# Quasi-chemical pair equilibrium of a binary solution

## Statement

A crystal of $N$ sites, each with $z$ nearest neighbours, holds $N_A=(1-x)N$ atoms of species A and $N_B=xN$ atoms of species B, with $0<x<1$. Its $M=zN/2$ nearest-neighbour bonds comprise $N_{AA}$, $N_{BB}$ and $N_{AB}$ bonds of the three kinds, with energies $e_{AA}$, $e_{BB}$ and $e_{AB}$. The number $N_{AB}$ counts each unlike bond once, whatever its orientation. With $k$ the Boltzmann constant and $T>0$ the temperature, define

$$W=e_{AB}-\tfrac12\,(e_{AA}+e_{BB}),\qquad \eta=e^{W/kT}.$$

Replacing one AA bond and one BB bond by two AB bonds changes the energy by $2W$, so $W>0$ means that unlike bonds cost energy. Under the premises listed below, three results hold.

**Pair equilibrium.** The bond numbers of a homogeneous solution satisfy

$$\frac{N_{AB}^2}{N_{AA}N_{BB}}=4\,e^{-2W/kT}.\tag{1}$$

**Bond fraction.** The fraction of unlike bonds is

$$\frac{N_{AB}}{M}=\frac{4x(1-x)}{1+b},\qquad b=\sqrt{1+4x(1-x)\left(e^{2W/kT}-1\right)}.\tag{2}$$

**Consolute point.** For $W>0$ the solution has a miscibility gap. Its highest point in the composition–temperature plane, the consolute point, lies at

$$x_c=\frac12,\qquad kT_c=\frac{W}{\ln\left[z/(z-2)\right]}.\tag{3}$$

## Premises

1. **Lattice.** The lattice is rigid, its sites are equivalent, and $z>2$. Each site holds one atom. The limit $N\to\infty$ is taken at fixed $x$, and contributions of surfaces and of boundaries between phases are omitted.
2. **Energy and entropy.** The energy is the sum of the nearest-neighbour bond energies, which are independent of composition and temperature. The entropy is that of the arrangements of atoms on the sites. Equilibrium at given $N$, $x$ and $T$ is the minimum of the Helmholtz free energy.
3. **Homogeneous phases.** Within a phase all sites have the same probability of holding B, and all bonds have the same pair probabilities. The two orientations AB and BA of a bond are equally probable. States with sublattice order are thereby excluded.
4. **Quasi-chemical hypothesis.** The number of arrangements with given bond numbers is taken to be proportional to the number of ways of distributing the labels AA, BB, AB and BA over the bonds as if the bonds were independent. The factor of proportionality is independent of $N_{AB}$. It is fixed by requiring that the total number of arrangements be $N!/(N_A!\,N_B!)$.

Premise 4 is the approximation that defines the method, and the results are those of the model so defined.

## Proof

### Step 1. Bond balance and energy

The A atoms carry $zN_A$ bond ends. An AA bond uses two of them and an AB bond uses one, and the same reasoning applies to B. Hence

$$2N_{AA}+N_{AB}=zN_A,\qquad 2N_{BB}+N_{AB}=zN_B.$$

At fixed composition these two relations leave one free variable. Choose it as $y=N_{AB}/2M$, the probability of each orientation of an unlike bond. Dividing the relations by $2M=zN$ gives the fractions of like bonds,

$$p_{AA}=\frac{N_{AA}}{M}=1-x-y,\qquad p_{BB}=\frac{N_{BB}}{M}=x-y.\tag{4}$$

All bond fractions are positive in the interval $0<y<\min(x,1-x)$.

The energy is $E=M(p_{AA}e_{AA}+p_{BB}e_{BB}+2y\,e_{AB})$. Inserting (4) and collecting the terms in $y$ gives

$$\frac{E}{N}=\frac z2\left[(1-x)\,e_{AA}+x\,e_{BB}\right]+zWy.\tag{5}$$

The first term is the energy of the unmixed pure components on the same lattice. The energy of mixing per site is therefore $u=zWy$, and the three bond energies enter it through the single combination $W$.

### Step 2. Entropy

The number of ways of distributing the four labels over $M$ independent bonds is the multinomial coefficient

$$\omega=\frac{M!}{N_{AA}!\;N_{BB}!\;\left[(N_{AB}/2)!\right]^2}.$$

By premise 4 the number of arrangements is $g=C\omega$, where $C$ depends on $N_A$ and $N_B$. Define the site entropy and the pair entropy, both dimensionless, by

$$\sigma_1=-x\ln x-(1-x)\ln(1-x),$$

$$\sigma_2=-p_{AA}\ln p_{AA}-p_{BB}\ln p_{BB}-2y\ln y.$$

Stirling's formula gives $\ln\omega=M\sigma_2$ and $\ln[N!/(N_A!\,N_B!)]=N\sigma_1$, apart from terms of order $\ln N$, whose contribution per site vanishes as $N\to\infty$.

To fix $C$, the numbers $g$ must be summed over $N_{AB}$. The sum has at most $M+1$ positive terms, so its logarithm exceeds that of its largest term by at most $\ln(M+1)$. In the limit of premise 1 the largest term can therefore replace the sum. Differentiating $\sigma_2$ at fixed $x$ with the help of (4) gives

$$\frac{\partial\sigma_2}{\partial y}=\ln\frac{p_{AA}\,p_{BB}}{y^2},\qquad \frac{\partial^2\sigma_2}{\partial y^2}=-\left(\frac1{p_{AA}}+\frac1{p_{BB}}+\frac2y\right)<0.\tag{6}$$

The maximum of $\sigma_2$ thus lies where $(1-x-y)(x-y)=y^2$, that is, at $y=x(1-x)$. This is random mixing, with $p_{AA}=(1-x)^2$ and $p_{BB}=x^2$, and substitution gives $\sigma_2=2\sigma_1$ there. The normalisation condition becomes $\ln C+2M\sigma_1=N\sigma_1$, so that $\ln C=-(z-1)N\sigma_1$. The entropy $S=k\ln g$ is then

$$\frac{S}{Nk}=\frac z2\,\sigma_2-(z-1)\,\sigma_1.\tag{7}$$

### Step 3. Pair equilibrium

Equations (5) and (7) give the free energy of mixing per site,

$$f(x,y)=zWy-kT\left[\frac z2\,\sigma_2-(z-1)\,\sigma_1\right].\tag{8}$$

Since $\sigma_1$ does not contain $y$, equation (6) yields

$$\frac{\partial f}{\partial y}=zW+\frac{zkT}{2}\ln\frac{y^2}{p_{AA}\,p_{BB}}.$$

This derivative tends to $-\infty$ as $y\to0$ and to $+\infty$ as $y\to\min(x,1-x)$. It increases strictly in between, by the second relation in (6). It therefore has a single zero, which is the minimum of $f$ at fixed $x$. At that zero

$$p_{AA}\,p_{BB}=\eta^2y^2.\tag{9}$$

Substituting $y=N_{AB}/2M$, $p_{AA}=N_{AA}/M$ and $p_{BB}=N_{BB}/M$ gives $N_{AB}^2/(N_{AA}N_{BB})=4/\eta^2$, which is (1). The factor 4 is the square of the number of orientations of an unlike bond.

### Step 4. Solution for the bond fraction

From (4), $p_{AA}p_{BB}=x(1-x)-y+y^2$. Equation (9) thus becomes

$$(\eta^2-1)\,y^2+y=x(1-x).\tag{10}$$

With $b$ as defined in (2), consider the value

$$y=\frac{2x(1-x)}{1+b}.\tag{11}$$

Because $b^2-1=4x(1-x)(\eta^2-1)$, this value satisfies

$$(\eta^2-1)\,y=\frac{b-1}{2}.\tag{12}$$

The left side of (10) is then $y(b+1)/2=x(1-x)$, so (11) is a root, including the case $W=0$. Inserting it in (4) gives

$$p_{AA}=\frac{(1-x)(b+1-2x)}{1+b},\qquad p_{BB}=\frac{x\,(b-1+2x)}{1+b}.\tag{13}$$

The definition of $b$ can be rewritten as $b^2=(1-2x)^2+4x(1-x)\eta^2$, which shows that $b>|1-2x|$. Both fractions in (13) are therefore positive. The root (11) lies in the allowed interval and is the minimum found in Step 3. Since $N_{AB}/M=2y$, this proves (2).

Define the short-range order parameter $\alpha$ as the relative deficit of unlike bonds with respect to random mixing. Equation (11) gives

$$\alpha=1-\frac{y}{x(1-x)}=\frac{b-1}{b+1}.\tag{14}$$

For $W>0$ we have $b>1$ and $\alpha>0$, so like neighbours are in excess. For $W<0$ unlike neighbours are in excess, and for $W=0$ the mixing is random.

### Step 5. Curvature of the free energy

From here on $f(x)$ denotes (8) evaluated at the equilibrium value (11), and a prime denotes the total derivative with respect to $x$ at fixed $T$. Because $\partial f/\partial y=0$ at equilibrium, the change of $y$ with $x$ drops out of the first derivative, leaving

$$\frac{f'}{kT}=\frac z2\ln\frac{p_{BB}}{p_{AA}}-(z-1)\ln\frac{x}{1-x}.\tag{15}$$

The second derivative requires $y'$. Differentiating (10) gives $[1+2(\eta^2-1)y]\,y'=1-2x$. The bracket equals $b$ by (12), so $y'=(1-2x)/b$. Equations (4) and (13) then give

$$\frac{p_{BB}'}{p_{BB}}=\frac{1-y'}{p_{BB}}=\frac{1+b}{b\,x},\qquad \frac{p_{AA}'}{p_{AA}}=-\frac{1+y'}{p_{AA}}=-\frac{1+b}{b\,(1-x)}.$$

The difference of these two expressions is $(1+b)/[b\,x(1-x)]$, and the derivative of $\ln[x/(1-x)]$ is $1/[x(1-x)]$. Hence

$$f''=\frac{kT}{2x(1-x)}\left[\frac zb-(z-2)\right].\tag{16}$$

The curvature is positive for $b<\eta_c$ and negative for $b>\eta_c$, where $\eta_c=z/(z-2)>1$.

### Step 6. Consolute point

A mixture of two phases with a given overall composition has a free energy on the chord joining the two points of the curve $f(x)$. The pure-component term in (5) is linear in $x$ and does not affect the comparison between chord and curve. Separation therefore cannot lower the free energy when $f$ is convex throughout, and it does lower it at any composition where $f''<0$.

For $W\le0$ we have $b\le1<\eta_c$, so $f$ is convex and there is no miscibility gap among the phases of premise 3.

For $W>0$, the quantity $b$ increases with $x(1-x)$ and takes its largest value, $b=\eta$, at $x=1/2$. As the temperature falls, $\eta$ increases, and three cases follow.

- For $\eta<\eta_c$ the curvature is positive at all compositions, and the homogeneous solution is stable.
- For $\eta=\eta_c$ the curvature vanishes at $x=1/2$ and is positive elsewhere.
- For $\eta>\eta_c$ the curvature is negative in an interval centred on $x=1/2$, and the solution separates.

The gap thus opens at $x=1/2$ when $e^{W/kT}=z/(z-2)$. Taking the logarithm gives (3), which completes the proof.

## Consequences

### Spinodal

The spinodal is the curve on which $f''=0$. Setting $b=\eta_c$ in the definition of $b$ gives, for $T<T_c$, the two compositions $x_s$ and $1-x_s$ with

$$4x_s(1-x_s)=\frac{\eta_c^2-1}{\eta^2-1},\qquad x_s=\frac12\left[1-\sqrt{\frac{\eta^2-\eta_c^2}{\eta^2-1}}\,\right].\tag{17}$$

### Coexistence curve

Exchanging $x$ and $1-x$ leaves $b$ and $y$ unchanged and exchanges $p_{AA}$ with $p_{BB}$. Hence $f(x)=f(1-x)$ and $f'(1/2)=0$. Below $T_c$ the slope $f'$ decreases between $x_s$ and $1/2$, so $f'(x_s)>0$. Between $0$ and $x_s$ it increases, starting from $-\infty$, because (16) behaves as $kT/x$ when $x\to0$. It therefore has a single zero $x_b$ in that interval. The points $x_b$ and $1-x_b$ are two minima of equal depth. The horizontal line through them is the common tangent, and they are the coexisting compositions.

To find them, put $s=[x/(1-x)]^{1/z}$. By (15), the condition $f'=0$ reads $p_{BB}=s^{2z-2}p_{AA}$, and (9) then gives $y=s^{z-1}p_{AA}/\eta$. Equation (4) implies $x/(1-x)=(p_{BB}+y)/(p_{AA}+y)$, which becomes

$$s^z=s^{z-1}\,\frac{\eta\,s^{z-1}+1}{\eta+s^{z-1}}.$$

Cancelling $s^{z-1}$ and solving for $\eta$ with $0<s<1$ gives the coexistence curve in parametric form,

$$e^{W/kT}=\frac{1-s^z}{s-s^{z-1}},\qquad x_b=\frac{s^z}{1+s^z}.\tag{18}$$

As $s\to1$, the composition $x_b$ tends to $1/2$, and l'Hôpital's rule gives $e^{W/kT}\to z/(z-2)$. The curve ends at the consolute point (3).

### Effect of short-range order

If $y$ is held at its random value $x(1-x)$, equation (8) reduces to $f_0=zWx(1-x)-kT\sigma_1$. The equilibrium value of $y$ minimises (8), so $f\le f_0$. For $W>0$ the curvature $f_0''=kT/[x(1-x)]-2zW$ first vanishes on cooling at $x=1/2$ and $kT_0=zW/2$. Since $\ln[z/(z-2)]=-\ln(1-2/z)>2/z$,

$$\frac{T_c}{T_0}=\frac{2}{z\ln[z/(z-2)]}<1.\tag{19}$$

Short-range order therefore lowers the consolute temperature.

## Numerical illustration: a model Cr–Mo alloy

Take a model of a body-centred cubic Cr–Mo wiring alloy, treated as a bulk crystal, with A = Cr, B = Mo and $z=8$. The interchange energy is assumed to be $W$ = 25 meV. All results below rest on this assumed value and belong to the model, not to the real alloy.

Equation (3) gives $kT_c=W/\ln(4/3)$, or $T_c$ = 1008 K. Random mixing would give $T_0$ = 1160 K, and the ratio (19) is 0.869.

Let the Mo fraction be $x$ = 0.3 and the temperature 1200 K. This is above $T_c$, so the alloy is homogeneous. Here $\eta$ = 1.273 and $b$ = 1.234, and (14) gives $\alpha$ = 0.105. Equations (2), (4), (5), (7) and (8) give the following values.

| Quantity | Pair equilibrium | Random mixing |
|---|---|---|
| Cr–Cr bond fraction | 0.512 | 0.490 |
| Cr–Mo bond fraction | 0.376 | 0.420 |
| Mo–Mo bond fraction | 0.112 | 0.090 |
| Energy of mixing per site (meV) | 37.6 | 42 |
| Entropy of mixing $S/Nk$ | 0.589 | 0.611 |
| Free energy of mixing per site (meV) | −23.3 | −21.2 |

The equilibrium bond fractions give $N_{AB}^2/(N_{AA}N_{BB})$ = 2.47, equal to $4e^{-2W/kT}$ as (1) requires.

On cooling, this composition meets the coexistence curve (18) at 965 K and the spinodal (17) at 885 K. At 800 K the spinodal compositions are 0.240 and 0.760. The alloy lies between them, so its homogeneous state is unstable. By (18), its equilibrium state consists of a Cr-rich phase with Mo fraction $x_b$ = 0.111 and a Mo-rich phase with Mo fraction 0.889. Conservation of atoms places a fraction $(x-x_b)/(1-2x_b)$ = 0.243 of the sites in the Mo-rich phase. By (2), the Cr–Mo bond fraction is the same in both phases and equals 0.180.

The plot below shows the coexistence curve (18) and the spinodal (17) for $z=8$ and $W$ = 25 meV, with straight lines marking $x$ = 0.3 and $T$ = 800 K. The two curves touch at the consolute point, $x=1/2$ and $T_c$ = 1008 K, and the homogeneous solution is metastable between them and unstable below the spinodal. The coexistence curve of random mixing, obtained from $f_0'=0$, lies higher and peaks at $T_0$ = 1160 K, so short-range order narrows the gap most near its top.

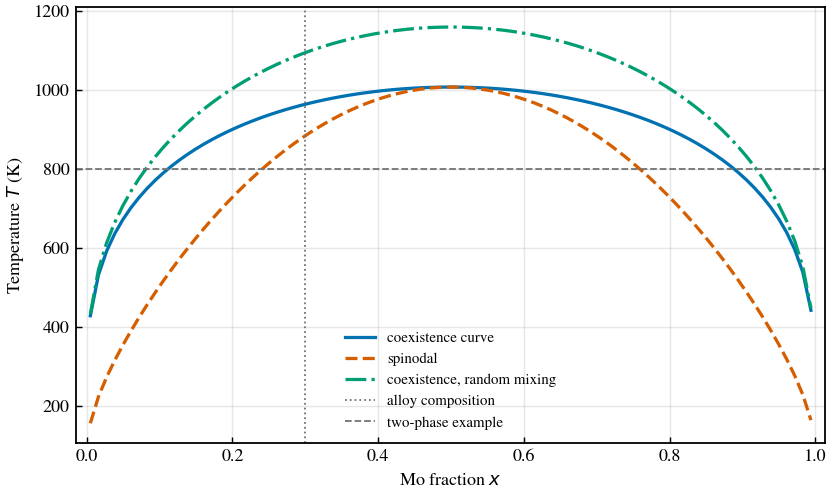

